Two-stage ionisation of an uncompensated double donor

I treat interstitial magnesium in silicon as a model double donor. Each centre has three charge states: D⁰ holds two electrons, D⁺ one, D²⁺ none. The degeneracies are g = 1, 2, 1: a spin singlet, a spin doublet and an empty centre. I leave out excited bound states.

Conventions. Energies are measured from the conduction band edge. ΔE₁ lifts an electron from D⁰ into the band edge, and ΔE₂ does so from D⁺. N is the density of centres, n that of band electrons, and N₀, N₁, N₂ are the densities of D⁰, D⁺, D²⁺. Nc is the effective density of states of the whole conduction band, with spin and all valleys included. There are no other dopants, holes are left out, and the band is non-degenerate, n ≪ Nc. "Well separated" means ΔE₂ − ΔE₁ ≫ kT.

What I want to show:

below the plateau n = N:
n²/(N − n) = 2 Nc exp(−ΔE₁/kT)

between the plateaus N and 2N:
n(n − N)/(2N − n) = (Nc/2) exp(−ΔE₂/kT)

Route A: one centre in contact with a reservoir

I let a centre exchange electrons with the band at chemical potential μ. A charge state with r electrons and energy E_r has the weight g exp[(rμ − E_r)/kT]. The energies are 0 for D²⁺, −ΔE₂ for D⁺ and −ΔE₁ − ΔE₂ for D⁰, so the weights are

D²⁺: 1
D⁺: 2 exp[(μ + ΔE₂)/kT]
D⁰: exp[(2μ + ΔE₁ + ΔE₂)/kT]

The non-degenerate band gives n = Nc exp(μ/kT). I take ratios of neighbouring weights and eliminate μ:

n N₁/N₀ = 2 Nc exp(−ΔE₁/kT) ≡ K₁
n N₂/N₁ = (Nc/2) exp(−ΔE₂/kT) ≡ K₂

The factor 2 enters K₁ because the first ionisation creates the doublet. It divides K₂ because the second ionisation removes it.

Two balances close the problem:

centres: N = N₀ + N₁ + N₂
charge: n = N₁ + 2N₂

Their difference is n − N = N₂ − N₀. So n < N means N₂ < N₀, and n > N means N₀ < N₂. The two mass-action laws also give

N₀N₂/N₁² = K₂/K₁ = ¼ exp[−(ΔE₂ − ΔE₁)/kT]

The smaller of N₀ and N₂ is at most √(N₀N₂), hence at most ½N₁ exp[−(ΔE₂ − ΔE₁)/2kT]. For well separated levels I can drop it against N₁.

Below the plateau I drop N₂. Then N₁ = n and N₀ = N − n, and the first law becomes n²/(N − n) = K₁.

Between the plateaus I drop N₀. Then N₂ = n − N and N₁ = 2N − n, and the second law becomes n(n − N)/(2N − n) = K₂.

Close to n = N the small difference N − n stands for N₀ − N₂. Reading it as N₀ alone, or as −N₂ alone, needs the other term to be much smaller. Since N₂/N₀ = K₁K₂/n², this means n² ≫ K₁K₂ on the lower side and n² ≪ K₁K₂ on the upper side.

The positive roots are

lower stage: n = (K₁/2)[√(1 + 4N/K₁) − 1]
upper stage: n = ½[N − K₂ + √(N² + 6NK₂ + K₂²)]

For n ≪ N the lower stage gives n ≈ √(K₁N), which carries the exponential exp(−ΔE₁/2kT). Just above the plateau, where N₀ ≪ N₂ ≪ N, the upper stage gives n − N ≈ K₂, which carries the full exp(−ΔE₂/kT). The halved energy is missing there because the electrons of the first stage already fix n ≈ N.

The centre of the plateau follows without dropping anything. At n = N I have N₀ = N₂, so K₁K₂ = N², or

Nc exp[−(ΔE₁ + ΔE₂)/2kT] = N

and the singly ionised fraction there is N₁/N = 1/{1 + exp[−(ΔE₂ − ΔE₁)/2kT]}.

Route B: counting in a closed crystal

Now I use no chemical potential. A crystal of volume V contains M = NV centres and 2M electrons, shared between centres and band. I count the statistical weight of each division and look for its maximum.

One band electron has the partition sum z = Nc V. For m indistinguishable, non-degenerate electrons the band contributes z^m/m!.

First I see how far D⁰ and D²⁺ coexist. Let a division have M₀, M₁ and M₂ centres in the states D⁰, D⁺ and D²⁺. They can be chosen in M!/(M₀! M₁! M₂!) ways. Take two D⁺ centres, with 2 × 2 spin states, and move the electron of the first to the second. This gives D²⁺ and D⁰, with one state and an energy higher by ΔE₂ − ΔE₁, and leaves the band as it was. With the change in the number of choices, the weight changes by the factor

¼ exp[−(ΔE₂ − ΔE₁)/kT] M₁(M₁ − 1)/[(M₀ + 1)(M₂ + 1)]

At the maximum this factor is 1, so for large numbers

M₀M₂/M₁² = ¼ exp[−(ΔE₂ − ΔE₁)/kT]

The smaller of M₀ and M₂ is therefore at most ½M₁ exp[−(ΔE₂ − ΔE₁)/2kT], which is small against M₁ for well separated levels. The band holds M₁ + 2M₂ = M + M₂ − M₀ electrons, so the rarer state is D²⁺ below the plateau and D⁰ above it. I leave the rarer state out of the count.

Lower stage. The centres are D⁰ or D⁺. If m of them are ionised, the band holds m electrons and

W(m) = [M!/(m!(M − m)!)] 2^m exp(−mΔE₁/kT) z^m/m!

The ratio of successive weights is

W(m+1)/W(m) = 2z exp(−ΔE₁/kT) (M − m)/(m + 1)²

It falls as m grows, so W has a single maximum, where the ratio passes 1. For large M I replace m + 1 by m:

m²/(M − m) = 2 Nc V exp(−ΔE₁/kT)

Division by V, with n = m/V, gives the lower-stage law.

Upper stage. Every centre has lost at least one electron, and j of them have lost two. The band holds M + j electrons, and M − j centres keep a free spin:

W(j) = [M!/(j!(M − j)!)] 2^(M−j) exp[−(MΔE₁ + jΔE₂)/kT] z^(M+j)/(M + j)!

W(j+1)/W(j) = (z/2) exp(−ΔE₂/kT) (M − j)/[(j + 1)(M + j + 1)]

Setting this to 1 for large M gives

j(M + j)/(M − j) = (Nc V/2) exp(−ΔE₂/kT)

With n = (M + j)/V I have j/V = n − N and (M − j)/V = 2N − n, which is the upper-stage law.

The maximum also gives the mean. In the lower stage the slope of ln[W(m+1)/W(m)] is −1/(M − m) − 2/m for large numbers. In the upper stage it is −1/(M − j) − 1/j − 1/(M + j). At a fixed ionised fraction both scale as 1/M, so the spread in m or j grows as √M and the relative spread falls as 1/√M.

Numbers for the model

I take N = 10¹⁵ cm⁻³ and assumed, temperature-independent energies ΔE₁ = 0.107 eV and ΔE₂ = 0.256 eV. For a parabolic band with a fixed mass, the integral of √ε exp(−ε/kT) over ε makes Nc proportional to T^(3/2). I scale it from an assumed 3 × 10¹⁹ cm⁻³ at 300 K.

At 120 K: K₁ = 4.87 × 10¹⁴ cm⁻³, and the lower-stage law gives n/N = 0.4956. Neutrality with all three charge states gives 0.4956.

At 300 K: K₂ = 7.51 × 10¹⁴ cm⁻³, and the upper-stage law gives n/N = 1.356. Neutrality with all three charge states gives 1.355.

Summing the weights of route B for M = 150 centres, instead of taking their maximum, gives mean values of n/N of 0.4948 and 1.356 at these two temperatures.

The centre of the plateau, n = N, lies at 215 K, with a singly ionised fraction of 0.982.

The lower-stage and upper-stage laws are compared with neutrality for all three charge states: the size of the relative deviation in n is plotted against temperature, with N = 10¹⁵ cm⁻³, ΔE₁ = 0.107 eV and ΔE₂ = 0.256 eV held fixed. The two deviations cross close to n = N, where each is about 0.9 %. The lower-stage law becomes more accurate towards lower temperatures, the upper-stage law towards higher ones.

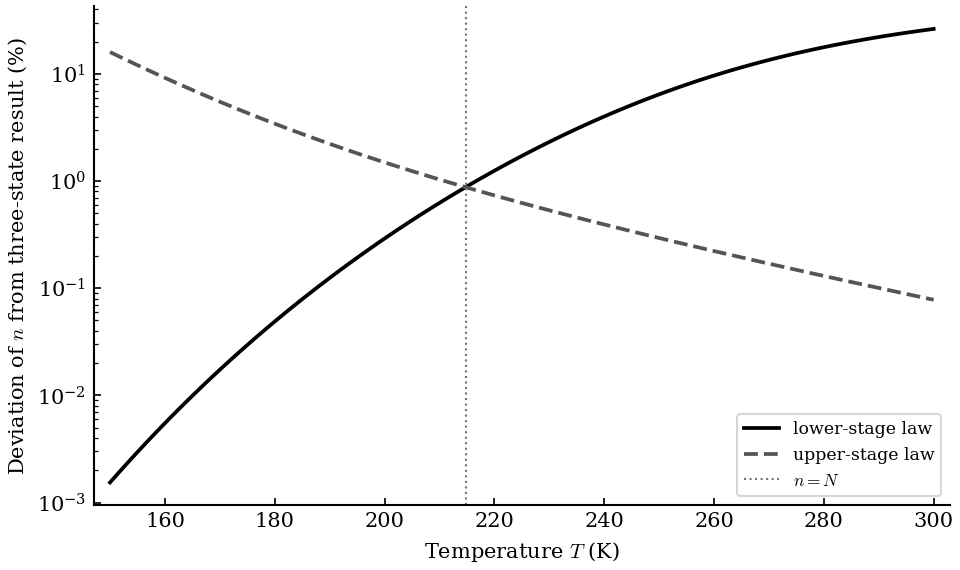

I can check the omission of holes at 300 K. With the compiled gap of silicon, 1.12 eV (listed by Dahvyd Wing 2021), and an assumed valence-band density of states of 2 × 10¹⁹ cm⁻³, the non-degenerate product np = Nc Nv exp(−Eg/kT) gives p = 6.77 × 10⁴ cm⁻³, less than a millionth of n.

What each route assumes

Both routes: independent centres with g = 1, 2, 1 and no excited bound states; a non-degenerate band; no compensation and no holes; thermal equilibrium; well separated levels.

Route A: the band and the other centres act as a reservoir with a definite μ, and neutrality is imposed on the mean densities. All three charge states are kept until the last step, so this route also yields the centre of the plateau.

Route B: the number of electrons is fixed, so every counted division is neutral from the start. It needs large M to identify the maximum with the mean, and it leaves out the rarer of D⁰ and D²⁺ before each stage is counted.